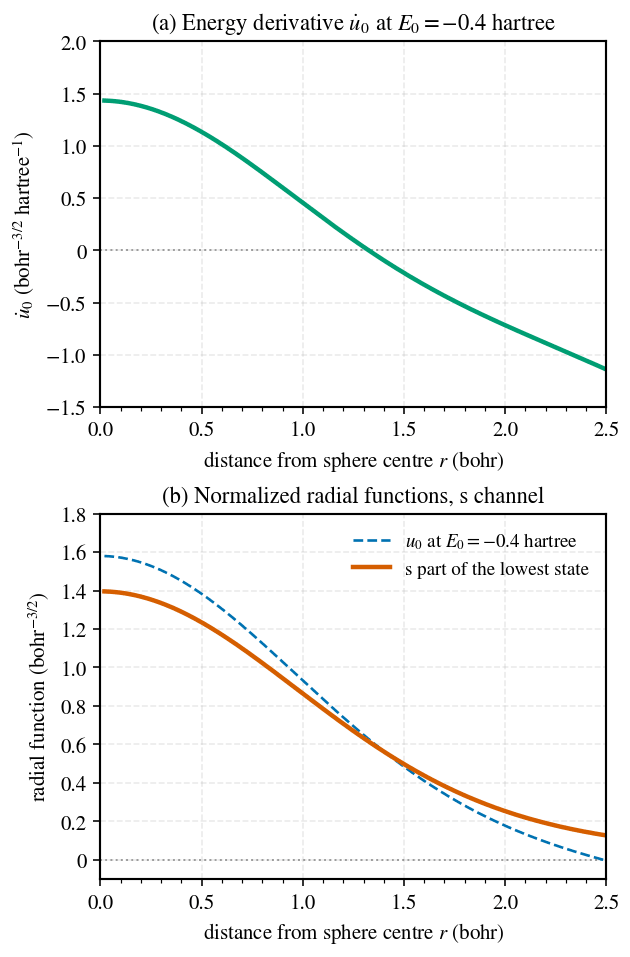

The energy of a state can be read from the shape of its wavefunction. The figure shows how, for a model crystal whose atoms are smooth potential wells of radius 2.5 bohr. In panel (b), the dashed curve $u_0$ solves the radial Schrödinger equation for $l=0$ at a chosen energy, $E_0=-0.4$ hartree. The orange curve is the s part of the crystal's lowest state, which solves the same equation at its own energy $\varepsilon$. Both are normalized inside the sphere. No axis shows $\varepsilon$, but we can find it.

Panel (a) supplies the conversion factor. It shows $\dot u_0=\partial u/\partial E$ at $E_0$, the rate at which the normalized solution changes as its energy is raised. For a nearby energy,

$$u(\varepsilon,r)\approx u_0(r)+(\varepsilon-E_0)\,\dot u_0(r).$$

The vertical gap between the curves in (b), divided by the height of the curve in (a) at the same $r$, is therefore an energy difference. Near the centre the orange curve lies about 0.18 below the dashed one, and $\dot u_0\approx1.43$, so

$$\varepsilon-E_0\approx\frac{-0.18}{1.43}\approx-0.13\ \text{hartree},$$

which puts the state near $-0.53$ hartree.

Now make your own estimate at the right-hand edge. The dashed curve has almost reached zero there, so the orange height alone serves as the gap. Divide it by the value of $\dot u_0$ at the edge, keeping the sign. The gap and $\dot u_0$ have both changed sign since the centre, so the quotient is again negative: both ends of the sphere place the state below $E_0$. A full plane-wave calculation for this model gives $\varepsilon=-0.517$ hartree, and careful readings at the centre and the edge fall on either side of it.

The state of lower energy has the larger value at the edge. This follows from the radial equation: where the energy exceeds the potential, a higher energy bends $ru$ more strongly towards the axis, and where the energy lies below the potential, it weakens the bending away. The solution at higher energy thus comes down to zero sooner. Normalization then requires it to be larger further in, which is why $\dot u_0$ must change sign.

That sign change also tests the approximation. If the linear formula were exact, the two curves in (b) would cross precisely where $\dot u_0$ vanishes. Compare the two positions: the small offset between them is the work of terms in $(\varepsilon-E_0)^2$ and beyond, the same terms that make your two energy estimates differ.